\section{Wetting-stabilised thickness of a strained layer: a wrong onset wavenumber and its repair}

A coherently strained layer can lower its elastic energy by rippling. Two terms oppose the ripple: the cost of added surface area, and a wetting energy that depends on the local thickness. Their balance fixes a thickness $h_c$ below which the flat layer is linearly stable. The first calculation of $h_c$ below, in Sec.~\ref{sec:wrong}, is \emph{wrong}: it places the onset at the wavenumber $k=0$ or at the cut-off $k=k_c$ of a layer without wetting energy. The energy of a ripple, derived in Sec.~\ref{sec:model}, is common to the wrong calculation and to the mended one.

\subsection{Premises and the energy of a ripple}
\label{sec:model}

The results hold under five premises.
\begin{enumerate}
\item The layer and its buffer form a linear-elastic cubic half-space with the same constants $C_{11}>|C_{12}|$ and $C_{44}>0$ in both. The axes $x$, $y$, $z$ lie along $[100]$, $[010]$, $[001]$. The interface is the fixed plane $z=0$, and the free surface is $z=H(x)$.
\item The layer is uniform in composition, coherent with the buffer and free of dislocations. When it is flat it has the in-plane strain $\varepsilon$, negative for compression, and the buffer is unstressed.
\item The energy per unit area of the free surface is independent of orientation and strain, and depends on the local thickness as
\begin{equation}
\gamma(H)=g+D\,e^{-H/d},\qquad g,\ D,\ d>0 .
\label{eq:gamma}
\end{equation}
\item The ripple is $H=h+a\cos kx$, with $k>0$ and with $|a|$ small compared with $h$, $d$ and $1/k$. The layer is called stable when all such ripples, with wave vector along $[100]$, decay. A value quoted at $k=0$ is the limit of long waves.
\item Matter moves by surface diffusion with a constant mobility. There is no deposition or etching while the ripple evolves, so the mean thickness $h$ is constant.
\end{enumerate}

In the flat layer $\sigma_{zz}=0$, which requires $\varepsilon_{zz}=-2C_{12}\varepsilon/C_{11}$. The in-plane stress is then
\begin{equation}
\sigma_{xx}=\sigma_{yy}=\sigma=M\varepsilon,\qquad M=C_{11}+C_{12}-\frac{2C_{12}^2}{C_{11}} .
\label{eq:stress}
\end{equation}
The ripple adds a field of first order in $a$, marked by the superscript $(1)$. The rippled surface carries no traction, so that at $z=h$
\begin{equation}
\sigma^{(1)}_{xz}=\sigma\,\frac{dH}{dx}=-\sigma ak\sin kx,\qquad \sigma^{(1)}_{zz}=0 .
\label{eq:bc}
\end{equation}
Since the elastic constants do not change at the interface, the added field is that of a homogeneous half-space, and its amplitude does not depend on $h$. It is a plane strain, $\varepsilon^{(1)}_{yy}=0$, for which Hooke's law reads
\begin{equation}
\varepsilon^{(1)}_{xx}=s\,\sigma^{(1)}_{xx}+s'\sigma^{(1)}_{zz},\qquad
\varepsilon^{(1)}_{zz}=s'\sigma^{(1)}_{xx}+s\,\sigma^{(1)}_{zz},\qquad
2\varepsilon^{(1)}_{xz}=\frac{\sigma^{(1)}_{xz}}{C_{44}},
\label{eq:hooke}
\end{equation}
with $s=C_{11}/(C_{11}^2-C_{12}^2)$ and $s'=-C_{12}/(C_{11}^2-C_{12}^2)$.

Mechanical equilibrium is satisfied by an Airy function $\phi$, with $\sigma^{(1)}_{xx}=\partial_z^2\phi$, $\sigma^{(1)}_{zz}=\partial_x^2\phi$ and $\sigma^{(1)}_{xz}=-\partial_x\partial_z\phi$. For $\phi\propto e^{pk(z-h)}\cos kx$, the compatibility condition $\partial_z^2\varepsilon_{xx}+\partial_x^2\varepsilon_{zz}=2\partial_x\partial_z\varepsilon_{xz}$ becomes
\begin{equation}
p^4-2\eta p^2+1=0,\qquad \eta=\frac{C_{11}^2-C_{12}^2}{2C_{11}C_{44}}-\frac{C_{12}}{C_{11}} .
\label{eq:quartic}
\end{equation}
The first premise gives $\eta>-1$, so two roots $p_1$, $p_2$ have positive real parts and describe fields that decay into the buffer. They obey $p_1p_2=1$ and $p_1^2+p_2^2=2\eta$, whence $p_1+p_2=\sqrt{2(1+\eta)}$. The combination that meets Eq.~\eqref{eq:bc} is
\begin{equation}
\phi=-\frac{\sigma a}{k}\,\frac{e^{p_1k(z-h)}-e^{p_2k(z-h)}}{p_1-p_2}\,\cos kx ,
\label{eq:airy}
\end{equation}
read as a limit if the roots coincide. At the surface it gives $\sigma^{(1)}_{xx}=-(p_1+p_2)\,\sigma ak\cos kx$. The elastic energy density $W$ at the surface therefore changes by
\begin{equation}
W^{(1)}=\sigma\,\varepsilon^{(1)}_{xx}=-Ak\,a\cos kx,\qquad A=s\,\sigma^2\sqrt{2(1+\eta)} .
\label{eq:A}
\end{equation}
It is lowered on the crests and raised in the troughs, for either sign of the misfit.

The chemical potential per unit volume, $\mu$, is the variational derivative of the total energy with respect to $H$. Coherent material added at a traction-free surface contributes $W$, and the surface energy $\int\gamma(H)\,(1+H_x^2)^{1/2}\,dx$ contributes two further terms:
\begin{equation}
\mu=W-\frac{\gamma(H)\,H_{xx}}{(1+H_x^2)^{3/2}}+\frac{\gamma'(H)}{(1+H_x^2)^{1/2}} .
\label{eq:mu}
\end{equation}
Here subscripts on $H$ denote derivatives along $x$, and primes on $\gamma$ derivatives with respect to thickness. To first order, $\mu^{(1)}=F\,a\cos kx$ with the stiffness
\begin{equation}
F(k,h)=\gamma(h)\,k^2-Ak+\gamma''(h) .
\label{eq:Fraw}
\end{equation}
The three terms are the capillary, the elastic and the wetting term. Averaging $\mu^{(1)}\cos kx$ over a period and integrating over the amplitude gives the energy of the ripple per unit area, $Fa^2/4$. Surface diffusion obeys $\partial_tH=B\,\partial_x^2\mu$ in linear order, with $B>0$, so the amplitude varies as $e^{rt}$ with
\begin{equation}
r(k,h)=-Bk^2F(k,h) .
\label{eq:rate}
\end{equation}
A ripple decays if $F>0$ and grows if $F<0$. With the abbreviations
\begin{equation}
k_c=\frac{A}{g},\qquad u=\frac{D}{g}\,e^{-h/d},\qquad q=k_cd ,
\label{eq:abbr}
\end{equation}
the stiffness takes the form
\begin{equation}
F(k,h)=g\left[(1+u)\,k^2-k_ck+\frac{u}{d^2}\right].
\label{eq:F}
\end{equation}
The thickness enters through $u$, which falls monotonically from $D/g$ towards zero as $h$ increases.

\subsection{The wrong attempt}
\label{sec:wrong}

\emph{The criterion adopted in this subsection is false, and so is the conclusion drawn from it.}

Without wetting energy, $u=0$, the stiffness is $F=gk(k-k_c)$. It vanishes at $k=0$ and at $k=k_c$, the two marginal wavenumbers of such a layer. The attempt supposes that a layer with wetting energy also loses its stability at one of these wavenumbers, and defines the critical thickness by
\begin{equation}
F(k_{\mathrm{on}},h_c)=0\quad\text{with}\quad k_{\mathrm{on}}=k_c\ \text{ or }\ k_{\mathrm{on}}=0 .\qquad\text{(wrong)}
\label{eq:wrongcrit}
\end{equation}
For the first choice the terms $gk_c^2$ and $-gk_c^2$ cancel in Eq.~\eqref{eq:F}, leaving
\begin{equation}
F(k_c,h)=D\,e^{-h/d}\left(k_c^2+\frac{1}{d^2}\right).
\label{eq:Fkc}
\end{equation}
For the second choice the capillary and elastic terms both vanish, leaving
\begin{equation}
F(0,h)=\frac{D}{d^2}\,e^{-h/d} .
\label{eq:F0}
\end{equation}
Both expressions are positive at every finite thickness and tend to zero as $h\to\infty$. Equation~\eqref{eq:wrongcrit} thus has no finite solution with either choice. The attempt takes the agreement of the two choices as confirmation and concludes that
\begin{equation}
h_c=\infty .\qquad\text{(wrong)}
\label{eq:wrongresult}
\end{equation}
According to this answer, a coherent Ge layer on relaxed Si$_{0.5}$Ge$_{0.5}$ would be stable against ripples at any thickness, provided that $D$ is positive.

\subsection{The symptom}
\label{sec:symptom}

Equation~\eqref{eq:wrongresult} contains neither the misfit nor the strength of the wetting energy. It asserts that an arbitrarily small $D$ stabilises an arbitrarily thick layer, although the influence of $D$ on the stiffness dies away as $e^{-h/d}$. This conflicts with the limit from which the attempt started. At fixed $k$,
\begin{equation}
\lim_{h\to\infty}F(k,h)=gk(k-k_c),
\label{eq:thick}
\end{equation}
and this limit is negative throughout $0<k<k_c$. Since $F$ is continuous in $u$, each wavenumber in that interval must have a negative stiffness already at some finite thickness.

One counterexample makes the conflict explicit. Midway between the two wavenumbers that were tried,
\begin{equation}
F\!\left(\tfrac12k_c,h\right)=\frac{gk_c^2}{4}\left[u\left(1+\frac{4}{q^2}\right)-1\right].
\label{eq:counter}
\end{equation}
This is negative as soon as $u<q^2/(4+q^2)$, a condition that every sufficiently thick layer meets. Such a layer has a ripple that lowers its energy and, by Eq.~\eqref{eq:rate}, grows. Equation~\eqref{eq:wrongresult} is therefore incompatible with the stiffness from which it was obtained.

\subsection{The faulty line}
\label{sec:fault}

The fault lies in Eq.~\eqref{eq:wrongcrit}. Equations~\eqref{eq:Fkc} and \eqref{eq:F0} are correct, and they show that the ripple with $k=k_c$ and the ripples of sufficiently long wavelength decay. Stability demands more, namely $F>0$ for all $k>0$, so the quantity to be examined is the minimum of $F$ over $k$. Neither trial wavenumber is that minimum, for the slopes there are
\begin{equation}
\left.\frac{\partial F}{\partial k}\right|_{k=0}=-gk_c<0,\qquad
\left.\frac{\partial F}{\partial k}\right|_{k=k_c}=gk_c(1+2u)>0 .
\label{eq:slopes}
\end{equation}
The stiffness falls on moving into the interval from either end. It is a convex parabola in $k$, so its end values bound it from above inside the interval, whereas a proof of stability needs a bound from below.

The agreement of the two choices has the same origin. Both are zeros of $gk(k-k_c)$, the part of $F$ that is independent of thickness and contains the drive towards roughening. Both choices therefore remove the drive and leave the positive terms proportional to $D$.

Solving $F=0$ for $h$ at a general wavenumber shows what was missed. The ripple of wavenumber $k$ grows when $h$ exceeds the neutral thickness
\begin{equation}
h_n(k)=d\,\ln\frac{D\,(1+k^2d^2)}{g\,d^2\,k\,(k_c-k)},\qquad 0<k<k_c .
\label{eq:neutral}
\end{equation}
The layer becomes unstable at the smallest value of $h_n$. The attempt evaluated $h_n$ at the two ends of its domain, where it diverges.

\subsection{The mended derivation}
\label{sec:mended}

The onset wavenumber $k_*$ is a second unknown beside $h_c$, and it needs a second equation. At onset the minimum of the parabola touches zero, so Eq.~\eqref{eq:wrongcrit} is replaced by
\begin{equation}
F(k_*,h_c)=0,\qquad \frac{\partial F}{\partial k}(k_*,h_c)=0 .
\label{eq:rightcrit}
\end{equation}
Completing the square in Eq.~\eqref{eq:F} gives
\begin{equation}
F=g(1+u)\left[(k-k_m)^2+(\theta-1)\,k_m^2\right],
\label{eq:square}
\end{equation}
where
\begin{equation}
k_m=\frac{k_c}{2(1+u)},\qquad \theta=\frac{4u(1+u)}{q^2} .
\label{eq:theta}
\end{equation}
The minimum lies at $k=k_m$ and has the value
\begin{equation}
F_{\min}=\frac{gk_c^2}{4}\,\frac{\theta-1}{1+u} .
\label{eq:Fmin}
\end{equation}
The layer is stable for $\theta>1$ and unstable for $\theta<1$. Because $\theta$ increases with $u$, it decreases monotonically with $h$, and there is at most one transition. The transition occurs at the positive root of $u(1+u)=q^2/4$,
\begin{equation}
u_c=\frac{\sqrt{1+q^2}-1}{2},\qquad 0<u_c<\frac{q^2}{4} .
\label{eq:uc}
\end{equation}
Inserting $h_c=d\ln[D/(gu_c)]$ and $1/u_c=4(1+u_c)/q^2$, we obtain
\begin{equation}
h_c=d\,\ln\frac{4D}{g\,d^2k_c^2}+d\,\ln(1+u_c),\qquad k_*=\frac{k_c}{2(1+u_c)} .
\label{eq:full}
\end{equation}
The thickness $h_c$ is positive if $D/g>u_c$. The flat layer is then stable for $h<h_c$ and unstable for $h>h_c$. If $D/g\le u_c$, every positive thickness has $u<u_c$, and no stable range exists.

The factor $1+u_c$ comes from the wetting contribution to the capillary term $\gamma(h)k^2$. When the range of the wetting energy is short, $k_cd\ll1$, Eq.~\eqref{eq:full} reduces to
\begin{equation}
h_c\simeq h_0\equiv d\,\ln\frac{4D}{g\,d^2k_c^2},\qquad k_*\simeq\frac{k_c}{2},
\label{eq:result}
\end{equation}
where the logarithm is required to be positive. The bound on $u_c$ in Eq.~\eqref{eq:uc} limits the error of this reduction:
\begin{equation}
0<h_c-h_0<\frac{q^2d}{4},\qquad 0<1-\frac{2k_*}{k_c}<\frac{q^2}{4} .
\label{eq:bounds}
\end{equation}
In particular, a layer thinner than $h_0$ is stable whatever the value of $q$.

The factor 4 in Eq.~\eqref{eq:result} follows from the balance at $k_c/2$. For $q\ll1$ the elastic term there is $-gk_c^2/2$ and the capillary term is $gk_c^2/4$. The wetting term $(D/d^2)\,e^{-h/d}$ has to cover the deficit $gk_c^2/4$, and it ceases to do so at $h_0$. The result also has the dependences that Eq.~\eqref{eq:wrongresult} lacked. Doubling $D$ raises $h_0$ by $d\ln2$. Since $k_c\propto\varepsilon^2$, doubling the misfit lowers $h_0$ by $4d\ln2$, as long as the logarithm stays positive.

Above $h_c$, Eq.~\eqref{eq:square} is negative in the band $k_-<k<k_+$, with
\begin{equation}
k_\pm=k_m\left(1\pm\sqrt{1-\theta}\right).
\label{eq:band}
\end{equation}
The band opens at $k_*$. As $h\to\infty$, both $u$ and $\theta$ tend to zero, so that $k_-\to0$ and $k_+\to k_c$. This recovers Eq.~\eqref{eq:thick} and removes the symptom. The two wavenumbers of the attempt are the edges of the band at infinite thickness, and at any finite thickness they lie outside it.

The fastest-growing ripple follows from $\partial r/\partial k=0$, which for $k>0$ reads $4(1+u)k^2-3k_ck+2u/d^2=0$. The maximum of $r$ is at the larger root,
\begin{equation}
k_f=\frac{k_m}{4}\left(3+\sqrt{9-8\theta}\right).
\label{eq:fast}
\end{equation}
It equals $k_*$ at onset, where $\theta=1$, and tends to $3k_c/4$ in a thick layer. The corresponding rate $r_f=r(k_f,h)$ is zero at onset and tends to
\begin{equation}
r_\infty=\left(\frac34\right)^{3}\frac{Bgk_c^4}{4},
\label{eq:rinf}
\end{equation}
the largest growth rate without wetting energy. The mobility $B$ cancels from the ratio $r_f/r_\infty$ and does not enter $h_c$ or $k_*$.

\subsection{Size of the error for Ge on relaxed Si$_{0.5}$Ge$_{0.5}$}
\label{sec:size}

For the Ge layer we use the compiled values $C_{11}=129$~GPa, $C_{12}=48$~GPa and $C_{44}=67$~GPa (Råsander 2015). By the first premise the model assigns the same constants to the buffer. Four further quantities are assumed parameters of the model: the misfit strain $\varepsilon=-0.02$, the thick-layer surface energy $g=1$~J/m$^2$, the wetting amplitude $D=0.1$~J/m$^2$ and the wetting range $d=0.3$~nm. The thicknesses, wavelengths and rates below rest on these assumptions and are results of the model.

Equations~\eqref{eq:stress}, \eqref{eq:quartic} and \eqref{eq:A} give $M=141$~GPa, $\sigma=-2.83$~GPa, $\eta=0.457$ and $A=123$~MPa. The cut-off is $k_c=0.123$~nm$^{-1}$, corresponding to the wavelength $2\pi/k_c=51.2$~nm, and $q=0.0368$. The argument of the logarithm in Eq.~\eqref{eq:result} is 295, so a stable range exists. Equation~\eqref{eq:full} yields
\begin{equation}
h_c=1.71\ \text{nm},\qquad \frac{2\pi}{k_*}=102\ \text{nm} .
\label{eq:numbers}
\end{equation}
The reduced form $h_0$ lies below $h_c$ by 0.10~pm, and $k_*$ lies below $k_c/2$ by 0.034\,\%.

The attempt thus replaces a threshold of 1.71~nm by an infinite one. Its onset wavelength is infinite for the choice $k=0$, and about half the correct value for the choice $k=k_c$. Table~\ref{tab:error} compares the two criteria at four thicknesses. The stiffness at $k=0$ is not listed separately, because by Eqs.~\eqref{eq:Fkc} and \eqref{eq:F0} it is $F(k_c,h)/(1+q^2)$ and has the same sign as the second column.

\begin{table}[ht]
\centering
\caption{Model Ge layer on relaxed Si$_{0.5}$Ge$_{0.5}$. The second column is the stiffness examined by the wrong attempt, and the third is the one that decides stability. The last three columns give the unstable band and the largest growth rate; a dash means that no ripple grows.}
\label{tab:error}
\begin{tabular}{cccccc}
\hline
$h$ (nm) & $F(k_c,h)/(gk_c^2)$ & $F_{\min}/(gk_c^2)$ & $k_-/k_c$ & $k_+/k_c$ & $r_f/r_\infty$\\
\hline
1.5 & $0.498$ & $0.248$ & -- & -- & --\\
2.0 & $0.0941$ & $-0.156$ & $0.105$ & $0.895$ & $0.542$\\
2.5 & $0.0178$ & $-0.232$ & $0.0181$ & $0.982$ & $0.907$\\
3.0 & $0.00336$ & $-0.247$ & $0.00337$ & $0.997$ & $0.982$\\
\hline
\end{tabular}
\end{table}

The second column is positive in every row, so the attempt calls all four layers stable. The verdict happens to be right for the first layer, which is thinner than $h_c$, and it is wrong for the other three. At $h=2.0$~nm, all ripples with wavelengths between 57.3~nm and 488~nm grow. At $h=3.0$~nm, the fastest ripple grows at 98\,\% of the rate that it would have with no wetting energy at all.

The unstable band opens at $h_c=1.71$~nm, close to $k_c/2$, and widens with thickness, as the figure shows by the neutral thickness $h_n(k)$ of Eq.~\eqref{eq:neutral} for $D/g=0.1$, $d=0.3$~nm and $q=0.0368$. Ripples grow above the curve and decay below it, and the points are the band edges of Table~\ref{tab:error}. The curve rises without bound towards $k=0$ and $k=k_c$, the only two wavenumbers that the attempt examined.

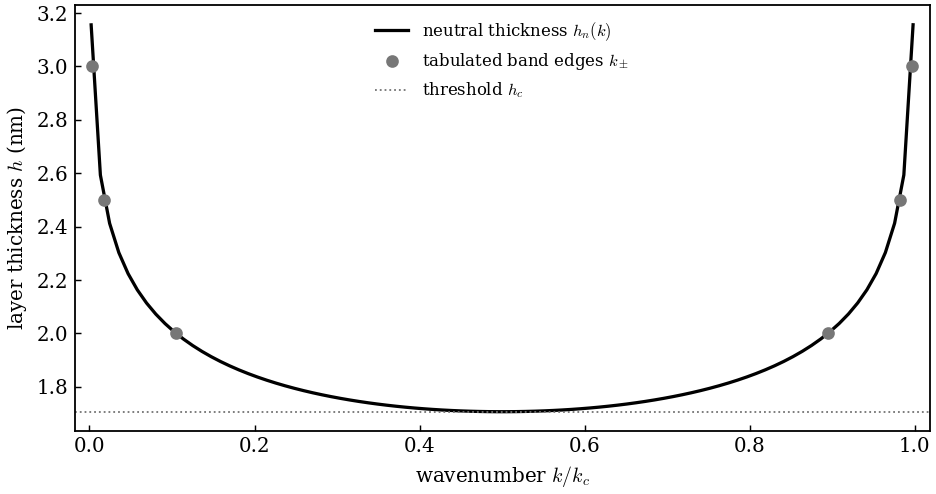

The attempt is not repaired by keeping $k=k_c$ and forcing a finite answer, through equating the wetting term to the elastic term $Ak_c=gk_c^2$ with the capillary term left out. That balance gives
\begin{equation}
\tilde h=d\,\ln\frac{D}{g\,d^2k_c^2}=h_0-d\ln4 .\qquad\text{(wrong)}
\label{eq:patched}
\end{equation}
At this thickness $u=q^2$ and $\theta=4(1+q^2)>1$, so every ripple still decays. In the model $\tilde h=1.29$~nm, which falls short of the threshold $h_c=1.71$~nm by 0.416~nm, or 24\,\%.